# Choosing the thickness of a Weyl slab with decoupled Fermi arcs

A Weyl semimetal slab carries Fermi arcs on its two faces. In a thin slab they overlap, and the zero-energy states split into levels at $\pm E$. Suppose you want the thinnest slab in which $E$ stays below $k_BT$ at liquid-nitrogen temperature over the middle half of the arc.

The figure shows $E$ from exact diagonalisation of a two-node lattice model, with layers stacked along $x$ and $k_y=0$. The nodes sit at $k_z=\pm0.82/a$, where $a$ is the lattice constant, so the middle half of the arc ends near the salmon curve.

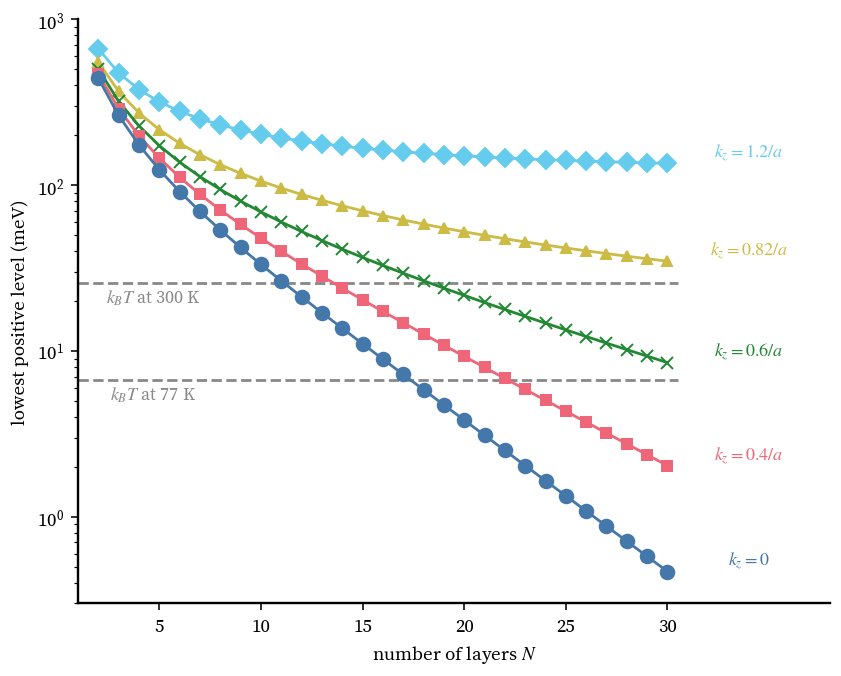

## Derivation

At $k_y=0$ the slab Hamiltonian reduces to a real matrix $D$ coupling two sets of layer amplitudes, and $E$ is its smallest singular value. With $\psi_0=\psi_{N+1}=0$ at the hard walls,

$$(D\psi)_n=(m+M)\psi_n-\frac{m+t}{2}\psi_{n+1}-\frac{m-t}{2}\psi_{n-1}.$$

Here $t=0.66$ eV is the hopping amplitude, $m=1$ eV the mass parameter, and $M=0.37\,[\cos 0.82-\cos(k_za)]$ eV, which is negative between the nodes.

Try $\phi_n=z_1^n-z_2^n$, where $z_1>z_2$ are the roots of

$$\frac{m+t}{2}z^2-(m+M)z+\frac{m-t}{2}=0.$$

For the arc states considered here, both roots lie between 0 and 1. This $\phi$ vanishes at the first wall and satisfies $D\phi=0$ in every row but the last, where the missing layer leaves $\frac{m+t}{2}\phi_{N+1}$. The partner state on the opposite face is the mirror image, $\chi_n=\phi_{N+1-n}$. Coupling the two normalised states gives

$$E\simeq\frac{m+t}{2}\,\frac{\phi_1\,\phi_{N+1}}{\sum_n\phi_n^2}.$$

For a slab several decay lengths thick, drop $z_2^{N+1}$ and extend the sum to infinity. Using $z_1z_2=(m-t)/(m+t)$,

$$E\simeq A\,z_1^N,\qquad A=\frac{t(m+t)}{2m}\,\frac{z_1(1-z_1^2)(1-z_2^2)}{z_1-z_2}.$$

The thickness needed for a tolerated level $E^*$ is therefore

$$N\ge\frac{\ln(A/E^*)}{\ln(1/z_1)}. \qquad\blacksquare$$

## Test

**Slope.** At $k_z=0$, $z_1=0.810$, so ten extra layers should lower $E$ by a factor $1/0.810^{10}\approx8.2$. Compare the blue circles at $N=20$ and $N=30$: they read about 3.8 and 0.47 meV, a factor of 8.1.

**Prefactor.** At $k_z=0.4/a$, $z_1=0.860$ and $A=186$ meV. With $E^*=6.64$ meV, the value of $k_BT$ at 77 K, the formula puts the crossing at

$$N=\frac{\ln(186/6.64)}{\ln(1/0.860)}\approx22.1.$$

Follow the salmon squares to the lower dashed line. Two neighbouring squares straddle it, one only just above, as the formula requires. The first square below the line is the slab to choose. Since $E$ rises with $k_z$ at every thickness drawn, this choice also covers the states nearer the arc's centre.

## What the choice depends on

Sizing the slab from the arc's centre would make it too thin. Find the first blue circle below the lower dashed line, then go straight up to the salmon square: at that thickness the edge of the chosen window still lies at about 13 meV, twice the allowed value.

Widening the window costs more layers because $z_1$ approaches 1 towards the node. The green crosses, at $k_z=0.6/a$, have not reached the 77 K line by the right-hand end of the plot.

At the node itself $M=0$, $z_1=1$ and $A=0$, so the exponential formula no longer applies. The level is then set by confinement of a massless bulk state, $E\simeq\pi t/(2N)$. This gives 35 meV at $N=30$, where the yellow curve ends. Reaching 6.64 meV by this law would take about 156 layers, so a thickness specification should name the part of the arc it must protect.

The criterion $E<k_BT$ is also a choice: the full splitting is $2E$. If your experiment needs $E<k_BT/10$ over the same middle half, add $\ln10/\ln(1/0.860)\approx15.3$ to the crossing at 22.1 and build 38 layers. For a real material, recompute $z_1$ and $A$ from its own parameters, provided this two-band model describes its arcs.

Timing: a run of the calculation behind this needed 0.34 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
